The donor-dot pair under a microwave drive: sidebands from three states

Student: I want the smallest model in which a microwave drive splits an interdot current resonance into sidebands. Two levels should do.

Lecturer: Two levels carry the coherence, and a third state lets the current flow. Take a donor d and a dot q in silicon, with at most one mobile electron on the pair and spin left out. The states are d (electron on the donor), q (electron on the dot) and 0 (no mobile electron). The source fills the donor at rate Γ_S when the pair is in state 0. The dot empties into the drain at rate Γ. The reverse lead processes are absent, and both rates stay constant during the drive.

Student: And the drive?

Lecturer: It moves the detuning and nothing else. Let ε be the donor energy minus the dot energy:

ε(t) = E + A cos(ωt), with ω = 2πf and ħω = hf.

The Hamiltonian has diagonal elements +ε/2 for d and −ε/2 for q. Its off-diagonal element is a real tunnelling energy V. I take e > 0 and count current from source to drain as positive.

Student: What is the claim, precisely?

Lecturer: To second order in V, the time-averaged current is

I(E) = Σ_n J_n(A/(hf))² I₀(E + nhf), with n running over all integers.

Here J_n is the Bessel function and I₀ is the undriven resonance, also to second order in V.

Student: Then A had better be defined. My generator setting gives a swing from lowest to highest detuning.

Lecturer: That swing is twice A. The argument contains A, the amplitude of the energy difference. If the two levels move in antiphase with equal amplitudes, each moves by A/2 about its mean.

DERIVING THE RESONANCE

Student: Why not multiply a golden-rule rate by some Bessel functions and stop?

Lecturer: Because the model gives the line shape and the weights together. Let p_d, p_q and p_0 be the populations, with sum 1, and let x = ⟨q|ρ|d⟩ be the coherence. The equations of motion are

dx/dt = (iε(t)/ħ − Γ/2)x − (iV/ħ)(p_d − p_q)
dp_q/dt = −2(V/ħ) Im x − Γp_q
dp_0/dt = Γp_q − Γ_S p_0.

Student: Why is the damping of x half the drain rate?

Lecturer: The drain removes the dot population at Γ, so it removes the dot amplitude at Γ/2. The source acts on state 0, which has no part in x. In the long-time state the average of dp_q/dt is zero. With an overbar for the time average, the drain current is therefore

I = eΓ p̄_q = −2e(V/ħ) Im x̄.

For small V the electron waits on the donor, so p_d − p_q = 1 to lowest order. That leaves one linear equation:

dx/dt = (iε(t)/ħ − Γ/2)x − iV/ħ.

Without the drive, its stationary solution is x = −(iV/ħ)/(Γ/2 − iE/ħ). Put γ = ħΓ/2. The current becomes

I₀(E) = eΓV²/(E² + γ²).

This is a Lorentzian with half width γ at half maximum.

TURNING ON THE DRIVE

Student: With the drive on and |E| < A, the detuning passes through zero again and again. I would average I₀ over the instantaneous detuning.

Lecturer: That discards the phase which x keeps between passages. Solve the equation instead. After the transient has decayed,

x(t) = −(iV/ħ) ∫₀^∞ ds exp[−Γs/2 + (i/ħ)∫_{t−s}^{t} ε(u) du].

The inner integral is elementary. With a = A/(hf),

(1/ħ)∫_{t−s}^{t} ε(u) du = Es/ħ + a[sin ωt − sin ω(t−s)].

Student: Now the Bessel functions enter through the exponential of a sine.

Lecturer: Yes, through the Jacobi-Anger expansion exp(ia sin θ) = Σ_n J_n(a) exp(inθ). Use it once for each sine. The product contains the terms

J_n(a) J_m(a) exp[i(n−m)ωt] exp(imωs).

Averaging over one period in t leaves n = m. Hence

average of exp{ia[sin ωt − sin ω(t−s)]} = Σ_n J_n(a)² exp(inωs).

Insert this and integrate over s:

x̄ = −(iV/ħ) Σ_n J_n(a)² / [Γ/2 − i(E + nhf)/ħ].

Each term is the undriven coherence at detuning E + nhf. Taking −2e(V/ħ) Im x̄ gives

I(E) = Σ_n J_n(a)² eΓV²/[(E + nhf)² + γ²],

which is the claimed sum.

Student: You exchanged sums and averages rather freely. Can I check it by substitution?

Lecturer: Yes. Write x = −(iV/ħω)X, θ = ωt, g = γ/(hf) and δ = E/(hf). The equation becomes

dX/dθ = [i(δ + a cos θ) − g]X + 1.

Let X_k be the coefficient of exp(ikθ). Matching coefficients gives

(ik + g − iδ)X_k − (ia/2)(X_{k−1} + X_{k+1}) = 1 for k = 0, and 0 for every other k.

The proposed solution is

X_k = Σ_m J_m(a)J_{m+k}(a)/[g − i(δ+m)].

Use the recurrence J_{m+k−1} + J_{m+k+1} = 2(m+k)J_{m+k}/a. The numerator on the left then becomes ik + g − iδ − i(m+k) = g − i(δ+m), which cancels the denominator. What remains is Σ_m J_m J_{m+k}, and this equals 1 for k = 0 and 0 otherwise. The solution passes, and X₀ is the average we need.

Student: Where is the photon? Your drive is a classical cosine.

Lecturer: The periodic phase has frequency components spaced by f, and this puts the energies nhf into the denominators. The term with n > 0 is resonant at E = −nhf. There the donor lies below the dot by nhf, and the drive supplies that energy. For n < 0 the donor lies above the dot and the drive takes the energy up.

NUMBERS

Student: Let me see whether the sidebands separate.

Lecturer: Choose a drive with f = 20 GHz and A = 150 µeV. Then hf = 82.7 µeV and a = 1.81. For the model pair I use an assumed tunnelling energy V = 0.200 µeV and assumed lead rates Γ = 10¹⁰ s⁻¹ and Γ_S = 10¹⁰ s⁻¹. All currents below belong to this model. The half width is γ = 3.29 µeV, which is less than a tenth of hf, so the lines separate. The undriven peak is I₀(0) = 5.92 pA.

Evaluating the full sum at the resonance of each term gives:

n = 0, E = 0: weight 0.110, current 0.660 pA
n = 1, E = −hf: weight 0.338, current 2.01 pA
n = 2, E = −2hf: weight 0.0957, current 0.570 pA

Since J_{−n}² = J_n² and I₀ is even in E, the currents at +hf and +2hf equal those at −hf and −2hf.

Student: The first sideband is higher than the centre. Has the drive created extra current?

Lecturer: At that detuning, yes. Integrated over E, no. The weights satisfy Σ_n J_n(a)² = 1, as you see by setting s = 0 in the averaged phase. Shifting a Lorentzian leaves its area unchanged, so

∫I(E) dE = ∫I₀(E) dE = 2πeV²/ħ.

The drive redistributes this area along the detuning axis.

Student: And if I had put my full swing, twice A, into the Bessel function?

Lecturer: The predicted weight of the first sideband would be 0.00709 in place of 0.338. That is more than ten times too small.

Student: I would still like one number that doesn't come from the Bessel sum.

Lecturer: Average the phase before expanding it. The difference of sines is

sin θ − sin(θ−φ) = 2 sin(φ/2) cos(θ − φ/2), with φ = ωs.

Its phase factor averages over θ to J₀(2a sin(φ/2)). Therefore

I(E) = I₀(0) g Re ∫₀^∞ dφ exp[−(g − iδ)φ] J₀(2a sin(φ/2)).

The last factor has period 2π. Adding up the periods as a geometric series gives

I(E) = I₀(0) g Re { ∫₀^{2π} dφ exp[−(g − iδ)φ] J₀(2a sin(φ/2)) / (1 − exp[−2π(g − iδ)]) }.

Take E = 70 µeV, which is on no resonance. The finite integral gives 0.12893 pA, and the sideband sum gives 0.12893 pA.

HOW WEAK IS WEAK?

Student: You replaced p_d − p_q by 1. A strong drive might spoil that.

Lecturer: We can bound the damage for every A and f. Since |p_d − p_q| ≤ 1, the integral solution for x gives |x| ≤ V/γ. Put this into the equation for p_q:

p_q ≤ 2(V/ħ)(V/γ)/Γ = V²/γ².

The equation for p_0 then gives p_0 ≤ (Γ/Γ_S)V²/γ². Because the populations sum to 1,

1 − (p_d − p_q) = 2p_q + p_0 ≤ η, with η = (2 + Γ/Γ_S)V²/γ².

So the source term for x is wrong by at most the fraction η. The error in x is at most ηV/γ, and the current obeys

|I_full(E) − I(E)| ≤ η I₀(0).

Student: No A and no f in the bound?

Lecturer: None. The drive enters x through a phase factor of modulus 1, which drops out of each estimate. In our example η = 0.0111, and the bound is 0.0656 pA. The first sideband stays above the centre even if both currents err by the full bound in the unfavourable direction.

The bound also says in what sense the result is exact. Since η is proportional to V², dividing the full current by V² and letting V go to zero gives the sideband sum divided by V², with no remainder.

Student: Can I at least see the full answer without the drive?

Lecturer: The stationary equations are linear and give

I_full,undriven(E) = eΓV²/[E² + γ² + (2 + Γ/Γ_S)V²].

At E = 0 this is I₀(0)/(1 + η), or 5.85 pA here.

Student: Then I'll put that broadened line into the sideband sum and have a result for any V.

Lecturer: Your substitution changes the sum at order V⁴. Our derivation fixes the driven current at order V², so it gives no support to those added terms. Use the second-order I₀ and quote the bound.

SWITCHING OFF THE CENTRE

Student: Suppose I sit at E = 0 and raise the drive. I expect the peak to get lower smoothly and never recover.

Lecturer: The central weight is J₀(a)², and it vanishes at the first zero of J₀, a = 2.405. At our frequency that means A = 199 µeV. Beyond this zero the weight grows again.

The current at E = 0 falls to a minimum at the marked zero of J₀ and then recovers, while the first and second sidebands rise to their maxima one after the other. The curves show the second-order sideband sum at these fixed detunings as A/(hf) is raised, with f = 20 GHz, V = 0.200 µeV and Γ = 10¹⁰ s⁻¹ held fixed.

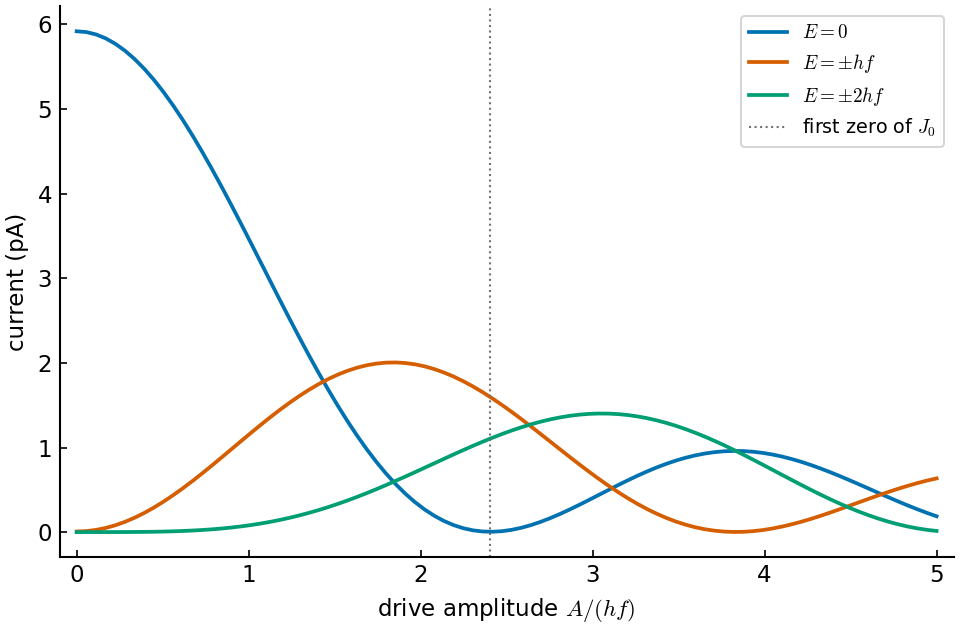

Student: So the current at E = 0 is zero there?

Lecturer: The n = 0 term is zero, but the tails of the other terms remain. Their sum is 0.00600 pA. Add the bound for finite V, and the full current is at most 0.0716 pA. This is less than one fiftieth of I₀(0).

Student: And my average over instantaneous detuning would have missed the zero?

Lecturer: Yes. That average adds positive values of I₀ at the detunings E + A cos θ, with weights that contain no Bessel function. The zero of J₀(a) comes from phases that cancel over a cycle.

COMPARISON WITH THE GENERAL STATEMENT

Student: Everything so far used a Lorentzian. The general statement says I₀ and names no shape.

Lecturer: Then look at which property of the Lorentzian we used. Suppose the undriven second-order current has the form

I₀(E) = 2e(V/ħ)² Re ∫₀^∞ ds K(s) exp(iEs/ħ),

where K is absolutely integrable. Suppose also that K depends on the delay s alone and is unchanged by the drive. Our pair has K(s) = exp(−Γs/2). The drive multiplies the integrand by the same phase factor as before, whose average is Σ_n J_n(a)² exp(inωs). Each term shifts E to E + nhf, and the general sum follows for every such K.

Student: Give me a case that isn't Lorentzian.

Lecturer: Take K(s) = exp[−σ²s²/(2ħ²)]. The undriven line is then a Gaussian,

I₀(E) = √(2π) eV²/(ħσ) · exp[−E²/(2σ²)].

Choose σ = 0.5 hf and keep the same a and the same E = 70 µeV. In units of the undriven peak, the delay integral gives a driven current of 0.35616, and the sideband sum gives 0.35616. The line shape has changed, but the weights J_n(a)² have not.

Student: So the three-state model supplies the Lorentzian, and the cosine supplies the weights.

Lecturer: Yes. The weak tunnelling lets you multiply the two and add the terms:

I(E) = Σ_n J_n(A/(hf))² I₀(E + nhf).